# Does a valley-phase difference suppress the exchange in a Si/SiGe double dot?

**Question.** My Si/SiGe double dot has one atomic interface step between the dots, so the valley phases differ by some $p$. Each dot holds one electron in its lower valley state. I expect the tunnelling between the lower valley states to shrink, and the exchange with it. But an electron can also hop virtually into the *upper* valley state of the other dot. Does that restore the lost exchange? Is there a small model I can solve by hand?

---

## Answer

The hops to the upper valley don't restore it. With $J=E_T-E_S$ (positive when the singlet is lower), bare tunnelling amplitude $t_0$ and charging energy $U$,

$$J=\frac{4t_0^2\cos^2(p/2)}{U}$$

at lowest order in $t_0$. The premises are zero detuning, equal valley splittings $E_v>0$, spin- and valley-conserving tunnelling, and a repulsion $U$ that doesn't depend on the valley states of the two electrons. Two orbitals give the suppression in closed form. Four orbitals show why the upper valley cancels.

### Where the phase comes from

Take the two valleys at $\pm k_0$ along the growth axis $z$, written $|z\rangle$ and $|\bar z\rangle$. In the effective-mass model with envelope $F$ and confining potential $V$, the intervalley coupling in one dot is

$$\Delta=\int |F(z)|^2\,V(z)\,e^{-2ik_0z}\,dz=\frac{E_v}{2}e^{-i\phi}.$$

Let each dot lie wholly on one side of the step, and let its envelope and potential follow the interface rigidly. Raising the interface by $d$ then multiplies $\Delta$ by $e^{-2ik_0d}$. The splitting $E_v$ stays the same, and the phase $\phi$ grows by $2k_0d$.

Atomic (001) planes of the diamond lattice are $a/4$ apart, where $a$ is the cubic lattice constant. Writing $k_0=\kappa\,2\pi/a$, one step gives

$$p=\phi_R-\phi_L=2\,\frac{2\pi\kappa}{a}\,\frac a4=\pi\kappa .$$

The lattice constant has dropped out. For an assumed $\kappa=$ 0.85, the phase difference is 2.67 rad.

### What tunnelling does to the valley eigenstates

In dot $d=L,R$ the lower and upper states are

$$|d-\rangle=\frac{|z\rangle-e^{i\phi_d}|\bar z\rangle}{\sqrt2},\qquad |d+\rangle=\frac{|z\rangle+e^{i\phi_d}|\bar z\rangle}{\sqrt2},$$

with energies $\mp E_v/2$. Tunnelling conserves the bare valley and has the same real amplitude $t_0$ for both valleys. The amplitude between two lower states is therefore

$$\frac{t_0}{2}\left(1+e^{ip}\right)=t_0\,e^{ip/2}\cos\frac p2,$$

and between a lower and an upper state it is

$$\frac{t_0}{2}\left(1-e^{ip}\right)=-i\,t_0\,e^{ip/2}\sin\frac p2 .$$

Multiply both right-hand states by $e^{-ip/2}$ and both upper states by $i$. With $c=\cos(p/2)$ and $s=\sin(p/2)$, the tunnelling amplitudes become real:

$$\begin{pmatrix}\langle L-|H_t|R-\rangle&\langle L-|H_t|R+\rangle\\ \langle L+|H_t|R-\rangle&\langle L+|H_t|R+\rangle\end{pmatrix}=t_0\begin{pmatrix}c&s\\-s&c\end{pmatrix}.$$

This is a rotation: the amplitude lost between like valley states reappears between unlike ones. That is why your question about the upper valley needs an explicit answer.

### The smallest model: two orbitals

Keep $|L-\rangle$ and $|R-\rangle$, and measure energies from the state with one electron in each. The triplet can't hop, because its two electrons have a symmetric spin state and can't share one orbital. Its energy is $0$.

The singlet couples to the even combination of the two doubly occupied states,

$$|D_-\rangle=\frac{|L-,L-\rangle+|R-,R-\rangle}{\sqrt2},$$

with matrix element $2t_0c$. The odd combination decouples. What remains is

$$H_S=\begin{pmatrix}0&2t_0c\\2t_0c&U\end{pmatrix}.$$

Its lower eigenvalue gives the closed form

$$\boxed{J_2=\frac12\left[\sqrt{U^2+16\,t_0^2\cos^2(p/2)}-U\right]}$$

Expanding in $t_0$,

$$J_2=\frac{4t_0^2c^2}{U}-\frac{16t_0^4c^4}{U^3}+O(t_0^6).$$

The first term is the lowest-order result quoted at the top. In this model the phase enters through the replacement $t_0\to t_0\cos(p/2)$ and nowhere else.

### Putting the upper valley back

Now keep all four orbitals. Two electrons in the same dot cost $U$ whatever their valley states, so there is no intradot valley exchange. Starting from one electron in each lower state, a single hop can lead to two kinds of state:

| Final state | Energy cost | Singlet coupling | Triplet coupling |
|---|---|---|---|
| both electrons in one lower orbital | $U$ | $2t_0c$ | 0 |
| one lower and one upper electron in the same dot | $U+E_v$ | $\sqrt2\,t_0s$ | $\sqrt2\,t_0s$ |

The couplings are magnitudes, after combining hops to the left and to the right. In the second row the electrons occupy *different* orbitals, so the Pauli principle permits both spin states. Second-order perturbation theory gives

$$E_S^{(2)}=-\frac{4t_0^2c^2}{U}-\frac{2t_0^2s^2}{U+E_v},\qquad E_T^{(2)}=-\frac{2t_0^2s^2}{U+E_v}.$$

The upper-valley term is real, but it is common to both levels. Subtracting leaves $J=4t_0^2\cos^2(p/2)/U$.

### Does the cancellation survive the next order?

It does, although this takes a little more work. After two hops, the electrons can be back in separate dots with one or both in an upper valley state. Write $\{xy\}$ and $[xy]$ for the normalised symmetric and antisymmetric orbital states. They go with spin singlet and spin triplet respectively.

For the singlet, the separated states reached are

- $\{L-,R-\}$, at energy $0$;
- $Y_S=(\{L-,R+\}-\{L+,R-\})/\sqrt2$, at $E_v$;
- $\{L+,R+\}$, at $2E_v$.

The states with both electrons in one dot are

- $D_-$, at $U$;
- $X_S=(\{R-,R+\}-\{L-,L+\})/\sqrt2$, at $U+E_v$;
- $D_+=(|L+,L+\rangle+|R+,R+\rangle)/\sqrt2$, at $U+2E_v$.

With separated states as rows and same-dot states as columns, in these orders, tunnelling is

$$V_S=t_0\begin{pmatrix}2c&\sqrt2\,s&0\\ \sqrt2\,s&0&\sqrt2\,s\\0&-\sqrt2\,s&2c\end{pmatrix}.$$

For the triplet, the separated states are $[L-,R-]$, $Y_T=([L-,R+]-[L+,R-])/\sqrt2$ and $[L+,R+]$, with the same three energies. They couple to one same-dot state, $X_T=([L-,L+]+[R-,R+])/\sqrt2$ at $U+E_v$, through

$$V_T=t_0\begin{pmatrix}-\sqrt2\,s\\2c\\-\sqrt2\,s\end{pmatrix}.$$

Tunnelling leads out of neither set. The four-orbital problem is thus a $6\times6$ matrix for the singlet and a $4\times4$ matrix for the triplet.

Set $A=4t_0^2c^2$, $B=2t_0^2s^2$ and $W=U+E_v$. Let $n$ run over same-dot states, and let $k$ run over separated states other than the initial one. With excitation energies $\Delta_n$ and $\varepsilon_k$, the fourth-order energy is

$$E^{(4)}=-\sum_k\frac{|M_k|^2}{\varepsilon_k}+\sum_n\frac{|V_{0n}|^2}{\Delta_n}\sum_n\frac{|V_{0n}|^2}{\Delta_n^2},\qquad M_k=\sum_n\frac{V_{kn}V_{n0}}{\Delta_n}.$$

Inserting the couplings,

$$E_S^{(4)}=-\frac{AB}{U^2E_v}-\frac{B^2}{2W^2E_v}+\left(\frac AU+\frac BW\right)\left(\frac A{U^2}+\frac B{W^2}\right),$$

$$E_T^{(4)}=-\frac{AB}{W^2E_v}-\frac{B^2}{2W^2E_v}+\frac{B^2}{W^3}.$$

The terms in $B^2$ cancel in the difference. For those in $AB$, use $W^2-U^2=E_v(U+W)$:

$$\frac{AB}{E_v}\left(\frac1{U^2}-\frac1{W^2}\right)-AB\left(\frac1{UW^2}+\frac1{U^2W}\right)=0 .$$

What survives is

$$J^{(4)}=-\frac{A^2}{U^3}=-\frac{16t_0^4c^4}{U^3},$$

which is the fourth-order term of $J_2$. So the two-orbital formula agrees with the four-orbital model through order $t_0^4$, at fixed $U$ and $E_v$.

### Two checks at the ends

**$p=0$.** Here $s=0$, and the initial singlet couples to $D_-$ alone. The triplet doesn't couple at all. The four-orbital model then gives $J_2$ to every order.

**$p=\pi$.** Here $c=0$. The initial singlet belongs to a block made of $\{L-,R-\}$, $\{L+,R+\}$ and $X_S$. The triplet has the corresponding block with $X_T$. In both, the same-dot state couples to the two separated states with magnitude $\sqrt2\,t_0$, and the energies agree. Signs can be absorbed into the basis states, so the two blocks have the same eigenvalues and $J=0$ to every order.

### Numbers for the stepped dot

These are results for a model device with assumed parameters $U=$ 3 meV, $t_0=$ 0.1 meV and $E_v=$ 0.2 meV. The last column comes from diagonalising the $6\times6$ and $4\times4$ matrices. Exchange energies are in µeV.

| Phase difference | $\cos^2(p/2)$ | $4t_0^2\cos^2(p/2)/U$ | Two orbitals, $J_2$ | Four orbitals |
|---|---|---|---|---|
| $0$ (no step) | 1 | 13.333 | 13.275 | 13.275 |
| $\pi/2$ | 1/2 | 6.6667 | 6.6519 | 6.6446 |
| $\pi\kappa$ (one step) | 0.05450 | 0.72662 | 0.72645 | 0.72628 |
| $\pi$ | 0 | 0 | 0 | 0 |

In the four-orbital model, the step lowers $J/h$ from 3210 MHz to 176 MHz. That is a reduction by a factor of 18.3, while the lowest-order formula predicts $1/\cos^2(p/2)=$ 18.3.

The triplet falls and the singlet rises as the phase difference grows, until the gap $J$ between them closes at $p=\pi$, where both levels still lie below zero. The curves are the lowest singlet and triplet energies of the four-orbital model, measured from the energy of one electron in each lower valley state without tunnelling. Held fixed are $U=$ 3 meV, $t_0=$ 0.1 meV and $E_v=$ 0.2 meV, and the vertical line marks one step, at $p/\pi=$ 0.85.

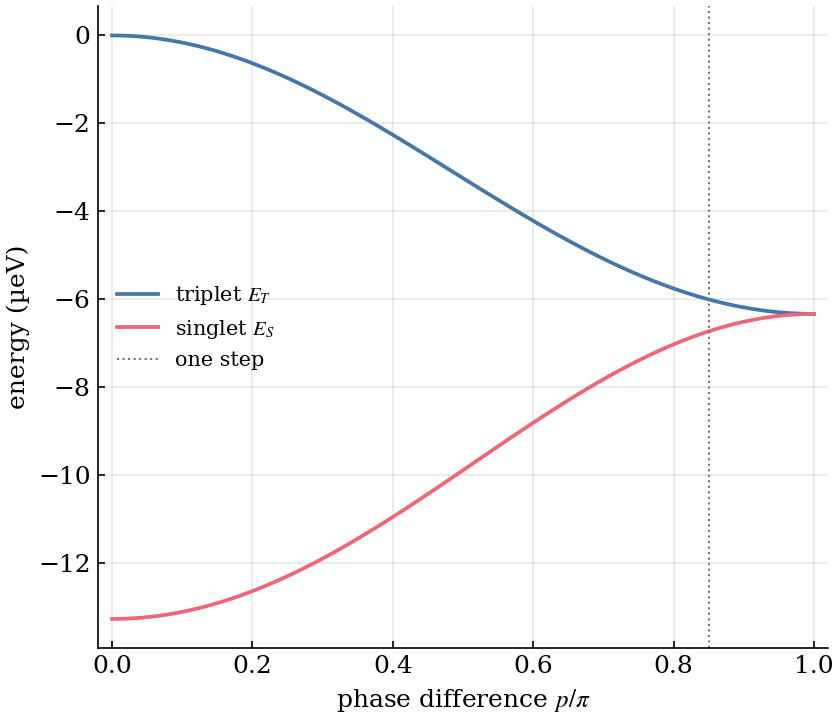

To leading order, tunnelling mixes $Y_S$ into the initial singlet with amplitude of magnitude

$$\frac{|M_Y|}{E_v}=\frac{\sqrt2\,t_0^2|\sin p|}{U E_v}.$$

For the stepped dot this is 0.0107. Since $|\sin p|\le1$, this amplitude is small at every $p$ if $t_0^2/U$ is small compared with $E_v$.

### What the step does to phase sensitivity

At fixed $t_0$ and $U$, differentiating the lowest-order result gives

$$\frac{1}{J}\frac{dJ}{dp}=-\tan\frac p2 .$$

At the phase of one step the magnitude is 4.17 per radian. At $p=0$ it vanishes. The step thus lowers the exchange and makes its relative value respond to small phase changes at first order.

### Where valley exchange would enter

The cancellation used equal energies for the singlet and triplet with one lower and one upper electron in the same dot. Suppose an intradot exchange energy $K$, with $0<K<W$, moves that singlet to $W+K$ and that triplet to $W-K$, with everything else unchanged. The second-order result becomes

$$J=\frac{4t_0^2\cos^2(p/2)}{U}-\frac{4t_0^2K\sin^2(p/2)}{W^2-K^2}.$$

The upper-valley hops now lower the triplet more than the singlet. At $p=\pi$ the first term is zero and $J$ is negative. Setting $K=0$ restores the equal shifts, and with them the $\cos^2(p/2)$ law.